\section*{Gordon's extended $J$-diffusion model}

Consider a classical rigid molecule at temperature $T$. It is either a spherical top (three equal moments of inertia $I$) or linear (two equal moments $I$, no rotation about its axis). Let $\mathbf u$ be a unit vector fixed in the molecule, along the axis if the molecule is linear. For rank $l\ge1$ define
\begin{equation}
C_l(t)=\langle P_l(\mathbf u(0)\cdot\mathbf u(t))\rangle,\qquad
\tau_l=\int_0^\infty C_l(t)\,dt,\qquad
\omega_0=\sqrt{\frac{k_BT}{I}},
\end{equation}
where $P_l$ is a Legendre polynomial and the brackets denote the equilibrium average. A tilde marks the Laplace transform, $\tilde f(s)=\int_0^\infty e^{-st}f(t)\,dt$.

The model has three premises.
\begin{enumerate}
\item The molecule rotates freely between collisions.
\item Collisions are instantaneous and form a Poisson process whose rate $1/\tau_J$ is independent of the molecule's state.
\item A collision leaves the orientation unchanged and draws the angular momentum $\mathbf J=I\boldsymbol\omega$ afresh, in magnitude and direction, from the Maxwell distribution.
\end{enumerate}
The fresh $\mathbf J$ has zero mean, so its normalised autocorrelation function equals the probability of no collision, $e^{-t/\tau_J}$. Thus $\tau_J$ is the angular momentum correlation time.

\subsection*{Problem 1. The free rotor}

Write the correlation function $F_l(t)$ of collision-free molecules as a superposition of cosines. Find the mean square frequency and, for $l=2$, the weight of zero frequency.

\paragraph{Predict before reading on.} Does $F_2(t)$ decay to zero?

\paragraph{Solution.} For both shapes $\boldsymbol\omega$ is constant in free flight, and $\mathbf u$ turns about it at a fixed angle $\theta$. The addition theorem for spherical harmonics gives
\begin{equation}
P_l(\mathbf u(0)\cdot\mathbf u(t))=\frac{4\pi}{2l+1}\sum_{m=-l}^{l}|Y_{lm}(\theta,0)|^2\cos m\omega t .
\end{equation}
The direction of $\boldsymbol\omega$ is independent of its magnitude, so
\begin{equation}\label{eq:free}
F_l(t)=\sum_{m=-l}^{l}c_m\langle\cos m\omega t\rangle\equiv\overline{\cos\Omega t},
\end{equation}
with non-negative weights $c_m$ that sum to one. The bar averages the frequency $\Omega=m\omega$ over both $m$ and $\omega$.

For the top the direction of $\boldsymbol\omega$ is isotropic, and the normalisation of $Y_{lm}$ gives $c_m=1/(2l+1)$. For the linear molecule $\theta=\pi/2$, so $F_l=\langle P_l(\cos\omega t)\rangle$, with $P_2(\cos\omega t)=\frac14+\frac34\cos2\omega t$. The reduced speed $w=\omega/\omega_0$ has the Maxwell densities
\begin{equation}\label{eq:maxwell}
f_{\rm top}(w)=\sqrt{\frac2\pi}\,w^2e^{-w^2/2},\qquad f_{\rm lin}(w)=w\,e^{-w^2/2},
\end{equation}
with $\langle w^2\rangle=3$ and $2$ respectively. For the top, $\sum c_mm^2=l(l+1)/3$. For the linear molecule the expansion $P_l(\cos\phi)=1-l(l+1)\phi^2/4+\dots$ gives $\sum c_mm^2=l(l+1)/2$. Both shapes therefore have
\begin{equation}\label{eq:moment}
\overline{\Omega^2}=l(l+1)\,\omega_0^2 .
\end{equation}
By the Riemann--Lebesgue lemma the terms with $m\ne0$ in \eqref{eq:free} vanish at long times. Hence $F_2$ tends to a plateau: $c_0=1/5$ for the top and $c_0=1/4$ for the linear molecule.

\subsection*{Problem 2. Adding the collisions}

Express $\tilde C_l$ through $\tilde F_l$.

\paragraph{Predict.} A collision erases the memory of $\mathbf J$ and keeps the orientation. Do the correlations of successive flights add or multiply?

\paragraph{Solution.} Sort the histories by the time $t'$ elapsed since the last collision. With probability $e^{-t/\tau_J}$ there has been none, and the contribution is $F_l(t)$. Otherwise $t'$ falls in $dt'$ with probability $e^{-t'/\tau_J}dt'/\tau_J$.

Let $\mathbf u_c$ be the direction of $\mathbf u$ at that collision. The distribution of the fresh $\boldsymbol\omega$ is symmetric about $\mathbf u_c$, so the azimuth of $\mathbf u(t)$ about $\mathbf u_c$ is uniform. Averaging the addition theorem over this azimuth replaces $P_l(\mathbf u(0)\cdot\mathbf u(t))$ by the product
\begin{equation}
P_l(\mathbf u(0)\cdot\mathbf u_c)\,P_l(\mathbf u_c\cdot\mathbf u(t)).
\end{equation}
The second factor averages to $F_l(t')$ whatever happened before. The first averages to $C_l(t-t')$, because a Poisson event does not alter the statistics of earlier events. The correlations multiply, and
\begin{equation}\label{eq:renewal}
C_l(t)=e^{-t/\tau_J}F_l(t)+\frac1{\tau_J}\int_0^t e^{-t'/\tau_J}F_l(t')\,C_l(t-t')\,dt' .
\end{equation}
Under the Laplace transform the exponential shifts $s$ by $1/\tau_J$ and the convolution becomes a product. Solving for $\tilde C_l$ gives Gordon's result,
\begin{equation}\label{eq:gordon}
\boxed{\tilde C_l(s)=\frac{\tilde F_l(s+1/\tau_J)}{1-\tilde F_l(s+1/\tau_J)/\tau_J}} .
\end{equation}

\subsection*{Problem 3. The correlation time}

Find $\tau_l$, and evaluate $\tau_2$ in closed form for both shapes.

\paragraph{Predict.} On how many independent combinations of $I$, $T$ and $\tau_J$ can $\omega_0\tau_2$ depend?

\paragraph{Solution.} Since $|F_l(t)|<1$ for $t>0$, the kernel of \eqref{eq:renewal} has an absolute integral below one. Iteration then converges to an integrable $C_l$, and $\tau_l=\tilde C_l(0)$. The transform of $\cos\Omega t$ is $s/(s^2+\Omega^2)$, so
\begin{equation}\label{eq:tau}
\tau_l=\tau_J\frac{G}{1-G},\qquad
G\equiv\frac{\tilde F_l(1/\tau_J)}{\tau_J}=\overline{\left(\frac1{1+\Omega^2\tau_J^2}\right)} .
\end{equation}
As $\Omega\tau_J=mw\,\omega_0\tau_J$, a single combination enters: $x=\omega_0\tau_J$.

For the top we need $h(z)=\langle(1+z^2w^2)^{-1}\rangle$. Insert \eqref{eq:maxwell} and use
\begin{equation}
\frac{w^2}{1+z^2w^2}=\frac1{z^2}\left(1-\frac1{1+z^2w^2}\right),\qquad
\int_0^\infty\frac{e^{-w^2/2}\,dw}{1+z^2w^2}=\frac{\pi}{2z}\,e^{1/(2z^2)}\,\mathrm{erfc}\frac1{\sqrt2\,z}.
\end{equation}
For $l=2$ the result is
\begin{equation}\label{eq:top}
G_{\rm top}=\frac{1+2h(x)+2h(2x)}5,\qquad
h(z)=\frac1{z^2}\left[1-\sqrt{\frac\pi2}\,\frac{e^{1/(2z^2)}}{z}\,\mathrm{erfc}\frac1{\sqrt2\,z}\right].
\end{equation}
For the linear molecule put $b=1/(8x^2)$ and substitute $\xi=b+w^2/2$:
\begin{equation}\label{eq:lin}
G_{\rm lin}=\frac14+\frac34\,b\,e^bE_1(b),\qquad E_1(b)=\int_b^\infty\frac{e^{-\xi}}{\xi}\,d\xi .
\end{equation}

\subsection*{Problem 4. Frequent collisions}

Find $\tau_l$ for $x\to0$ at fixed $l$.

\paragraph{Predict.} Do more frequent collisions speed up reorientation or slow it down?

\paragraph{Solution.} In \eqref{eq:tau}, $G\to1$ and $(1-G)/\tau_J^2\to\overline{\Omega^2}$. With \eqref{eq:moment}, both shapes obey the Hubbard relation in this limit:
\begin{equation}\label{eq:hubbard}
\boxed{\tau_l\,\tau_J=\frac{I}{l(l+1)k_BT}},\qquad\text{so that}\quad\tau_2\tau_J=\frac{I}{6k_BT}.
\end{equation}
Collisions slow reorientation down. To find the shape of the decay, expand $1/\tilde F_l(q)=q+\overline{\Omega^2}/q+\dots$ at large $q=s+1/\tau_J$. For $s\tau_J\ll1$, equation \eqref{eq:gordon} becomes
\begin{equation}
\tilde C_l(s)\simeq\frac1{s+l(l+1)D},\qquad D=\frac{k_BT\tau_J}{I}.
\end{equation}
This is the transform of $e^{-l(l+1)Dt}$, the decay for rotational diffusion with coefficient $D$.

\subsection*{Problem 5. Rare collisions}

Find $\tau_2$ for $x\to\infty$.

\paragraph{Predict.} Recall the plateau of Problem 1. Is $\tau_2$ set by the rotation period or by $\tau_J$?

\paragraph{Solution.} Every term of $G$ with $\Omega\ne0$ tends to zero and is bounded by one, so $G\to c_0$. Then $\tau_2/\tau_J\to c_0/(1-c_0)$, which gives
\begin{equation}\label{eq:rare}
\boxed{\tau_2\simeq\frac{\tau_J}4\quad\text{(spherical top)},\qquad\tau_2\simeq\frac{\tau_J}3\quad\text{(linear)}} .
\end{equation}
The series $\tau_J(c_0+c_0^2+\dots)$ has the same sum: each flight lasts $\tau_J$ on average and retains the fraction $c_0$ of the correlation it inherits. Free rotation cannot remove the plateau, so here collisions speed up the loss of correlation.

\subsection*{Problem 6. Between the limits}

Show that $y(x)=\omega_0\tau_2=xG/(1-G)$ has a minimum, and locate it.

\paragraph{Predict.} Does the full curve lie above or below its two asymptotes?

\paragraph{Solution.} Dropping the terms with $\Omega\ne0$ gives $G\ge c_0$. The function $1/(1+\Omega^2\tau_J^2)$ is convex in $\Omega^2$, so Jensen's inequality and \eqref{eq:moment} give $G\ge1/(1+6x^2)$. Because $G/(1-G)$ increases with $G$,
\begin{equation}
y\ge\frac1{6x},\qquad y\ge\frac{c_0}{1-c_0}\,x\ge\frac x4 .
\end{equation}
The curve lies above both asymptotes, and $y>3/4$ outside the interval $1/5\le x\le3$. At $x=1$, equations \eqref{eq:top} and \eqref{eq:lin} give $y=0.650$ for the top and $y=0.731$ for the linear molecule, both below $3/4$. The continuous function $y$ therefore takes its least value within that interval. Numerical minimisation gives
\begin{equation}\label{eq:min}
\begin{aligned}
x_{\min}&=0.959, & y_{\min}&=0.650 &&\text{(spherical top)},\\
x_{\min}&=0.726, & y_{\min}&=0.711 &&\text{(linear)}.
\end{aligned}
\end{equation}
Since $y$ diverges at both ends, each value above $y_{\min}$ occurs for at least two values of $\tau_J$.

The broad minimum of $y(x)$ lies well above the point where the asymptotes cross, by a factor of 3.2 for the top and 3.0 for the linear molecule. The figure shows \eqref{eq:tau} for both shapes at $l=2$ on logarithmic axes, together with the limiting forms. At small $x$ the two curves merge into the Hubbard line $1/(6x)$, while at large $x$ they approach the separate lines $x/4$ and $x/3$ set by their free-rotor plateaus.

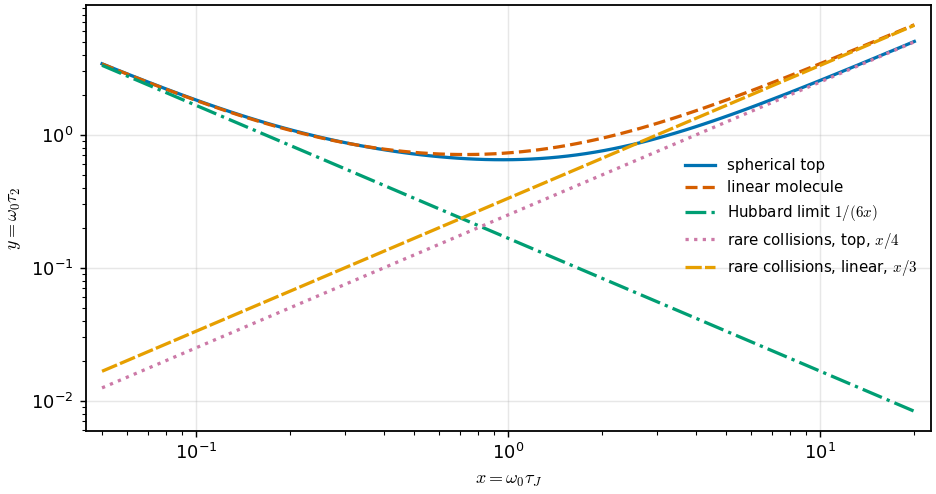

\subsection*{Problem 7. A model of SF$_6$ along the coexistence curve}

Model the molecule, of mass $M=146$ amu, as a rigid regular octahedron with fluorine atoms of mass $m_F=19$ amu at an assumed distance $r=0.16$ nm from the central sulfur. Take the number densities of the coexisting liquid (upper sign) and vapour (lower sign) to be
\begin{equation}\label{eq:coex}
n=n_c\left(1+A\epsilon\pm B\epsilon^{1/3}\right),\qquad\epsilon=1-T/T_c,
\end{equation}
for $240\ \mathrm K\le T\le T_c$, with the assumed values $T_c=320$ K, $n_c=3$ nm$^{-3}$, $A=0.75$ and $B=1.75$.

Let the molecules meet as hard spheres of assumed diameter $d=0.5$ nm, with the Carnahan--Starling contact value
\begin{equation}
g=\frac{1-\eta/2}{(1-\eta)^3},\qquad\eta=\frac\pi6nd^3 .
\end{equation}
An assumed fraction $p=0.5$ of the encounters act as the collisions of premises 2 and 3, and the rest leave $\mathbf J$ unchanged. Follow $\tau_2$ from the cold liquid through the critical point to the cold vapour.

\paragraph{Predict.} Does the minimum of $\omega_0\tau_2$ fall in the liquid, at the critical point or in the vapour?

\paragraph{Solution.} Four fluorine atoms lie at distance $r$ from each fourfold axis, so the molecule is a spherical top with $I=4m_Fr^2=1.95$ amu\,nm$^2$. The encounter rate is $n\pi d^2g$ times the mean relative speed $4\sqrt{k_BT/(\pi M)}$. Hence
\begin{equation}\label{eq:rate}
\frac1{\tau_J}=4p\,nd^2g\sqrt{\frac{\pi k_BT}{M}},\qquad
x=\frac1{4p\,nd^2g}\sqrt{\frac{M}{\pi I}} .
\end{equation}
Temperature cancels from $x$ except through the density. The product $ng$ increases with $n$, and $n$ falls along the whole path, so $x$ rises monotonically.

At the critical point $x=1.88$, which exceeds $x_{\min}$. The minimum therefore lies on the liquid branch, and solving $x=x_{\min}$ with \eqref{eq:coex} places it at $T=315.0$ K. Equations \eqref{eq:tau}, \eqref{eq:top} and \eqref{eq:rate} give the table, whose entries belong to the model with its assumed parameters. The last two columns are $\tau_2$ divided by its limiting forms \eqref{eq:hubbard} and \eqref{eq:rare}.

\begin{center}
\begin{tabular}{lccccccc}
\hline
State & $T$ (K) & $n$ (nm$^{-3}$) & $\tau_J$ (ps) & $x$ & $\tau_2$ (ps) & $6xy$ & $4y/x$\\
\hline
liquid & 240 & 6.87 & 0.302 & 0.306 & 0.855 & 1.59 & 11.3\\
liquid & 290 & 5.60 & 0.489 & 0.544 & 0.630 & 2.29 & 5.15\\
liquid, $x_{\min}$ & 315.0 & 4.35 & 0.827 & 0.959 & 0.560 & 3.74 & 2.71\\
critical & 320 & 3 & 1.60 & 1.88 & 0.631 & 8.30 & 1.57\\
vapour & 290 & 0.826 & 9.25 & 10.3 & 2.37 & 163 & 1.03\\
vapour & 240 & 0.255 & 36.3 & 36.7 & 9.09 & 2027 & 1.002\\
\hline
\end{tabular}
\end{center}

Down the table $\tau_2$ itself first falls and then rises. In the coldest liquid it exceeds the Hubbard value by a factor of 1.59, so inferring $\tau_J$ from $\tau_2$ through \eqref{eq:hubbard} would underestimate $\tau_J$ by that factor. In the coldest vapour $\tau_2$ agrees with the spherical-top limit $\tau_J/4$ to within one per cent.